# Segregation beyond equilibrium in a self-interstitial gradient

A phosphorus-doped surface layer and the bulk of a silicon wafer share a dissolved metal M. We derive the ratio of their substitutional metal concentrations when the silicon self-interstitials are held out of equilibrium, and then find when the layer gains metal as a result. Try each question marked **Predict** before reading the answer below it.

## Premises

1. **Geometry.** The wafer occupies $0\le x\le W$ at uniform temperature $T$. The phosphorus is fully ionised, and its concentration $N(x)$ is held fixed in time. The label "surf" means $x=0$, and "bulk" means a uniform region behind the doped layer.
2. **Dilution.** Defects and carriers obey Boltzmann statistics, with standard free energies independent of position. The crystal is locally neutral. The metal is too dilute to alter the concentrations of electrons, free phosphorus or self-interstitials.
3. **Species.** The metal occurs as a neutral interstitial $\mathrm M_i$, a neutral substitutional atom $\mathrm M_s^0$, a substitutional acceptor $\mathrm M_s^-$ and a neutral pair of $\mathrm M_s^-$ with $\mathrm P^+$. Their concentrations are $C_i$, $C_s^0$, $C_s^-$ and $C_p$. The substitutional total is $C_{\rm sub}=C_s^0+C_s^-+C_p$.
4. **Local equilibrium.** Ionisation, pairing and kick-out are in equilibrium at each depth. Kick-out is the sole reaction that moves metal between interstitial and substitutional sites.
5. **Transport.** The mobile metal species is $\mathrm M_i$, with constant diffusivity $D$. The other three are immobile. No metal crosses either face of the wafer.
6. **Driving.** Sources and sinks hold the self-interstitials I in a stationary profile, which need not be the equilibrium profile.

Chemical potentials of defects are counted relative to the perfect crystal. With this convention, self-interstitials in equilibrium with the crystal have $\mu_I=0$.

## Step 1. The kick-out balance

In kick-out, an interstitial metal atom takes a lattice site and pushes the host atom into an interstitial position:

$$\mathrm M_i\rightleftharpoons \mathrm M_s^0+\mathrm I^0 .$$

> **Predict.** At fixed $C_i$, what happens to $C_s^0$ when the concentration $C_I^0$ of neutral self-interstitials doubles?

By premise 2, each neutral species $j$ has the chemical potential $\mu_j=g_j+k_BT\ln(C_j/C_*)$, where $g_j$ is its standard free energy and $C_*$ a reference concentration. One forward reaction changes the free energy by $\mu_s+\mu_I-\mu_i$, with $\mu_s$ referring to $\mathrm M_s^0$. Local equilibrium requires this change to vanish:

$$\mu_i=\mu_s+\mu_I. \tag{1}$$

Inserting the logarithms and exponentiating gives the law of mass action,

$$C_s^0\,C_I^0=K\,C_i,\qquad K=C_*\exp\frac{g_i-g_s-g_I}{k_BT}. \tag{2}$$

Doubling $C_I^0$ therefore halves $C_s^0$. All three species are neutral, so $K$ contains no electrostatic potential and has the same value in the layer and in the bulk.

## Step 2. The supersaturation

Define the supersaturation as $S(x)=C_I(x)/C_I^{\rm eq}(x)$. Here $C_I$ counts self-interstitials of all charge states, and $C_I^{\rm eq}(x)$ is their equilibrium concentration at the local electron concentration $n(x)$.

> **Predict.** Equation (2) contains the neutral self-interstitials alone. Does replacing them by $S$ bring in a Fermi-level factor?

A self-interstitial of charge number $z$ becomes neutral by taking up $z$ electrons. Mass action for this exchange gives $C_I^z=\kappa_z(n/n_i)^{-z}C_I^0$, where $n_i$ is the intrinsic carrier concentration, $\kappa_z$ depends on temperature alone and $\kappa_0=1$. Summing over charge states,

$$C_I=C_I^0\sum_z\kappa_z\left(\frac{n}{n_i}\right)^{-z}.$$

The same sum multiplies the neutral concentration in equilibrium, so it cancels in $S$. The condition $\mu_I=0$ fixes that neutral concentration at $C_I^{0,\rm eq}=C_*\exp(-g_I/k_BT)$, independent of doping. Hence

$$S=\frac{C_I^0}{C_I^{0,\rm eq}},\qquad \mu_I=k_BT\ln S. \tag{3}$$

No Fermi-level factor appears, provided that $S$ is referred to the *local* equilibrium concentration. With the constant $r_0=K/C_I^{0,\rm eq}$, equation (2) becomes

$$C_s^0=\frac{r_0\,C_i}{S}. \tag{4}$$

## Step 3. Charging and pairing

> **Predict.** Phosphorus supplies both electrons and pairing partners. Does the factor by which these raise the substitutional concentration depend on $S$?

Local neutrality reads $n-n_i^2/n=N$. Its positive root is

$$n=\frac N2+\sqrt{\frac{N^2}{4}+n_i^2}. \tag{5}$$

Mass action for $\mathrm M_s^0+e^-\rightleftharpoons\mathrm M_s^-$ and for $\mathrm M_s^-+\mathrm P^+\rightleftharpoons(\mathrm M_s\mathrm P)^0$ gives

$$C_s^-=\frac{n}{n_1}\,C_s^0,\qquad C_p=K_pN\,C_s^- .$$

Here $n_1$ is the electron concentration at which the neutral and negative states are equally populated, and $K_p$ is the pairing constant. Adding the three substitutional forms,

$$C_{\rm sub}=G\,C_s^0,\qquad G=1+\frac{n}{n_1}\,(1+K_pN). \tag{6}$$

Neither reaction involves a self-interstitial, so $G$ is independent of $S$. Combining (4) and (6) separates the effect of doping from that of supersaturation:

$$C_{\rm sub}(x)=r_0\,C_i(x)\,\frac{G(x)}{S(x)}. \tag{7}$$

## Step 4. What becomes uniform

> **Predict.** Once the metal has stopped flowing, which is uniform across the wafer: $C_i$, $C_{\rm sub}$ or their sum?

By premise 5, the metal flux is $J=-D\,\partial C_i/\partial x$. Zero flux thus means uniform $C_i$, whatever the profiles of $G$ and $S$.

To show that the wafer approaches this state, write the total metal concentration as $\beta C_i$. Equation (7) gives the storage factor

$$\beta(x)=1+r_0\,\frac{G(x)}{S(x)}, \tag{8}$$

which is independent of time by premises 1 and 6. Conservation of metal then reads

$$\beta\,\frac{\partial C_i}{\partial t}=D\,\frac{\partial^2C_i}{\partial x^2},$$

with $\partial C_i/\partial x=0$ at both faces. In the rest of this step, integrals run from $0$ to $W$ and a prime denotes $\partial/\partial x$. The dose $Q=\int\beta C_i\,dx$ is conserved, so the uniform state has

$$C_i=C_\infty=\frac{Q}{\int\beta\,dx}. \tag{9}$$

Let $u=C_i-C_\infty$, so that $\int\beta u\,dx=0$, and measure the departure from uniformity by $V=\int\beta u^2dx$. Integration by parts, with $u'=0$ at the faces, gives

$$\frac{dV}{dt}=2D\int u\,u''\,dx=-2D\int u'^2dx .$$

Two inequalities relate the last integral to $V$. First, because $\int\beta u\,dx=0$,

$$\int\beta\,[u(x)-u(0)]^2dx=V+u(0)^2\int\beta\,dx\ \ge\ V.$$

Second, $u(x)-u(0)$ is the integral of $u'$ over a length $x$, so the Cauchy–Schwarz inequality gives $[u(x)-u(0)]^2\le x\int u'^2dx$. Together they yield $V\le D\tau\int u'^2dx$, and therefore $dV/dt\le-2V/\tau$. Integrating in time,

$$\sqrt{V(t)}\le\sqrt{V(0)}\;e^{-t/\tau},\qquad \tau=\frac1D\int\beta(x)\,x\,dx. \tag{10}$$

The weighted root-mean-square departure from uniform $C_i$ decays at least as fast as $e^{-t/\tau}$.

## Step 5. The segregation ratio

> **Predict.** Apply (7) at the surface and in the bulk. Which of the two supersaturations ends up in the numerator of the ratio?

Dividing the two expressions cancels $r_0$:

$$\frac{C_{\rm sub,surf}}{C_{\rm sub,bulk}}=\frac{G_{\rm surf}}{G_{\rm bulk}}\;\frac{S_{\rm bulk}}{S_{\rm surf}}\;\frac{C_{i,\rm surf}}{C_{i,\rm bulk}}. \tag{11}$$

In full equilibrium, $S=1$ everywhere and $C_i$ is uniform. The ratio is then set by the Fermi level and pairing:

$$k_{\rm eq}=\frac{G_{\rm surf}}{G_{\rm bulk}}. \tag{12}$$

With the self-interstitial profile present and the metal flux zero, the last factor of (11) is still 1. The ratio becomes

$$\boxed{\,k_{\rm dyn}=k_{\rm eq}\,\frac{S_{\rm bulk}}{S_{\rm surf}}\,} \tag{13}$$

This result holds under premises 1 to 6 at zero metal flux. The substitutional ratio exceeds its equilibrium value when $S_{\rm surf}<S_{\rm bulk}$. A uniform supersaturation of any size leaves it at $k_{\rm eq}$.

For a nonzero flux, integrate $J=-D\,\partial C_i/\partial x$ from the surface to the bulk point $x_b$:

$$\frac{C_{i,\rm surf}}{C_{i,\rm bulk}}=1+\frac{1}{D\,C_{i,\rm bulk}}\int_0^{x_b}J\,dx .$$

By (11), the last term is the fractional correction to (13), and "negligible flux" means that its magnitude is much less than 1. While metal flows toward the surface, $J<0$ and the ratio lies below $k_{\rm dyn}$.

## Step 6. The source of the free energy

> **Predict.** The ratio stays above its equilibrium value although no metal flows. What supplies the free energy?

Uniform $C_i$ means uniform $\mu_i$. Equations (1) and (3) give $\mu_s=\mu_i-k_BT\ln S$, so

$$\mu_{s,\rm surf}-\mu_{s,\rm bulk}=k_BT\ln\frac{S_{\rm bulk}}{S_{\rm surf}}. \tag{14}$$

Follow one metal atom. It leaves a lattice site in the bulk by consuming a self-interstitial, diffuses as $\mathrm M_i$, and takes a site at the surface by releasing a self-interstitial. The transfer therefore also carries one self-interstitial from $S_{\rm bulk}$ to $S_{\rm surf}$. By (3), this lowers the free energy by the amount by which (14) raises it. The enhanced ratio is sustained by the source and sink that maintain the self-interstitial gradient.

## Step 7. From the surface to the whole layer

To count the collected metal, we add a model of the profiles. Let $N$ equal $N_{\rm surf}$ for $0\le x<d$ and $N_{\rm bulk}$ beyond. Represent injection during predeposition by a plane source at $x=d$, which emits $\Phi$ self-interstitials per unit area and time. Their flux is taken as $-\Lambda\,dS/dx$ with constant $\Lambda$. The front face absorbs them, with $S_{\rm surf}\ge1$, and the rear face reflects them.

In the stationary state no self-interstitials flow behind the source, so $S=S_{\rm bulk}$ there. The whole flux $\Phi$ runs to the front face, so $dS/dx=\Phi/\Lambda$ in the layer and

$$S(x)=S_{\rm surf}+(S_{\rm bulk}-S_{\rm surf})\,\frac xd,\qquad S_{\rm bulk}-S_{\rm surf}=\frac{\Phi d}{\Lambda}>0. \tag{15}$$

> **Predict.** Is the whole layer enriched by the factor $S_{\rm bulk}/S_{\rm surf}$?

Within the layer $G$ and $C_i$ are uniform, so (7) makes $C_{\rm sub}$ proportional to $1/S$. Its average follows from

$$\frac1{S_m}\equiv\frac1d\int_0^d\frac{dx}{S(x)}=\frac{\ln(S_{\rm bulk}/S_{\rm surf})}{S_{\rm bulk}-S_{\rm surf}}. \tag{16}$$

The ratio of the layer average to the bulk value is thus

$$\bar k=k_{\rm eq}\,\frac{S_{\rm bulk}}{S_m}. \tag{17}$$

Since $1/S_m$ is an average of $1/S$, we have $S_{\rm surf}<S_m<S_{\rm bulk}$ and hence $k_{\rm eq}<\bar k<k_{\rm dyn}$. The full factor applies at the surface, and the enhancement falls to 1 at $x=d$.

## Step 8. The amount collected

> **Predict.** Does $\bar k>k_{\rm eq}$ guarantee that the layer holds a larger share of the dose than in equilibrium?

The dose includes interstitial metal, which $\bar k$ does not count. Let $r=r_0G_{\rm bulk}$, the equilibrium ratio of substitutional to interstitial metal in the bulk. From (8), (12) and (16), the layer-averaged and bulk storage factors are

$$\bar\beta=1+\frac{k_{\rm eq}\,r}{S_m},\qquad \beta_{\rm bulk}=1+\frac{r}{S_{\rm bulk}} .$$

Equations (7) and (9) then give the share $f$ of the dose in the layer and the substitutional concentration left in the bulk:

$$f=\frac{d\,\bar\beta}{d\,\bar\beta+(W-d)\,\beta_{\rm bulk}},\qquad C_{\rm sub,bulk}=\frac{Q\,r/S_{\rm bulk}}{d\,\bar\beta+(W-d)\,\beta_{\rm bulk}}. \tag{18}$$

The share rises with $\bar\beta/\beta_{\rm bulk}$, whose equilibrium value is $(1+k_{\rm eq}r)/(1+r)$. Cross-multiplying the two ratios shows that the layer gains metal when the following difference is positive:

$$\bar\beta\,(1+r)-\beta_{\rm bulk}(1+k_{\rm eq}r)=r\left[k_{\rm eq}r\left(\frac1{S_m}-\frac1{S_{\rm bulk}}\right)-k_{\rm eq}\left(1-\frac1{S_m}\right)+1-\frac1{S_{\rm bulk}}\right].$$

Because $S_m<S_{\rm bulk}$, the coefficient of $r$ inside the bracket is positive. The condition for a gain is therefore

$$r>r^*=\frac{k_{\rm eq}\,(1-1/S_m)-(1-1/S_{\rm bulk})}{k_{\rm eq}\,(1/S_m-1/S_{\rm bulk})}. \tag{19}$$

If the entire layer were held at $S=1$, then $r^*$ would be negative and the layer would gain for every $r$. When $r^*$ is positive, a metal with $r<r^*$ is collected less well than in equilibrium, although (13) still holds. Supersaturation lowers both storage factors, and for such a metal it lowers that of the layer by the larger proportion.

## Numerical illustration: platinum during phosphorus predeposition

Take a model power-device wafer of thickness 300 µm, with a mean platinum concentration $Q/W$ of 1 × 10¹⁴ cm⁻³. Predeposition lasts 3600 s at 1200 K and holds the bulk supersaturation at 50. The following parameters are assumed, so the results belong to the model and are not measured properties of platinum in silicon.

| Assumed parameter | Value |
|---|---|
| Layer depth $d$ | 1 µm |
| Layer doping $N_{\rm surf}$ | 2 × 10²⁰ cm⁻³ |
| Bulk doping $N_{\rm bulk}$ | 1 × 10¹⁴ cm⁻³ |
| Intrinsic concentration $n_i$ | 4 × 10¹⁸ cm⁻³ |
| Acceptor constant $n_1$ | 2 × 10¹⁹ cm⁻³ |
| Pairing constant $K_p$ | 1 × 10⁻¹⁹ cm³ |
| Bulk site ratio $r$ | 100 |
| Interstitial diffusivity $D$ | 5 × 10⁻⁶ cm²/s |
| Surface supersaturation $S_{\rm surf}$ | 2 |

> **Predict.** Rank three gains over equilibrium: that of the surface ratio, that of the layer-averaged ratio and that of the collected share.

Equations (5) and (6) give $G_{\rm surf}$ = 211 and $G_{\rm bulk}$ = 1.20, so $k_{\rm eq}$ = 176. Equation (13) multiplies this by 25, giving $k_{\rm dyn}$ = 4400. The corresponding difference in chemical potential, from (14), is 0.333 eV per atom.

With the profile (15), equation (10) gives $\tau$ = 271 s. By the end of the predeposition, the departure from uniform $C_i$ has fallen to at most 1.7 × 10⁻⁶ of its initial value, so we use the zero-flux state.

Equation (16) gives $S_m$ = 14.9, and (19) gives $r^*$ = 19.7. The assumed $r$ exceeds this threshold, so the layer gains platinum. Equations (13), (17) and (18) yield:

| Quantity | Equilibrium, $S=1$ | With the gradient |
|---|---|---|
| Surface-to-bulk substitutional ratio | 176 | 4400 |
| Layer-averaged substitutional ratio | 176 | 590 |
| Share of the dose in the layer | 36.8 % | 56.8 % |
| Substitutional Pt in the bulk (cm⁻³) | 6.28 × 10¹³ | 2.89 × 10¹³ |

The substitutional concentration at the surface is 1.27 × 10¹⁷ cm⁻³. This is a fraction 6.3 × 10⁻⁴ of the phosphorus concentration there, consistent with the dilution premise.

The gradient thus raises the surface ratio by a factor of 25, the layer-averaged ratio by the smaller factor 3.35, and the collected share by the still smaller factor 1.54. It leaves 46.0 % as much substitutional platinum in the bulk as Fermi-level and pairing equilibrium would.

The share $f$ of the dose in the layer is plotted from (18) against the bulk site ratio $r$, in equilibrium and with the gradient ($S_{\rm surf}$ = 2, $S_{\rm bulk}$ = 50), with the other parameters as above. The curves cross at $r^*$ = 19.7: the gradient increases the share for a metal with larger $r$, such as the assumed $r$ = 100, and reduces it for one with smaller $r$. The surface ratio is nevertheless enhanced by the same factor of 25 on both sides of the crossing.

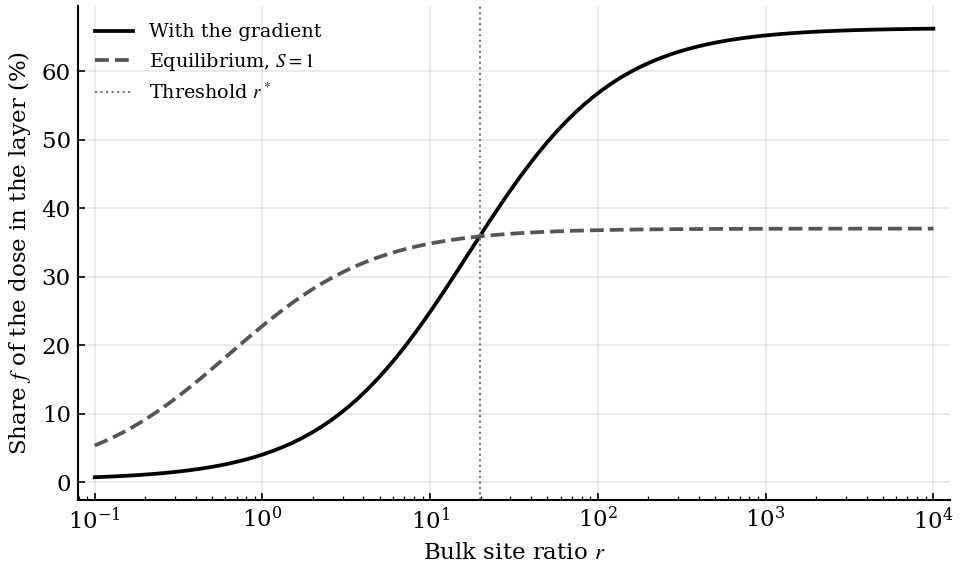

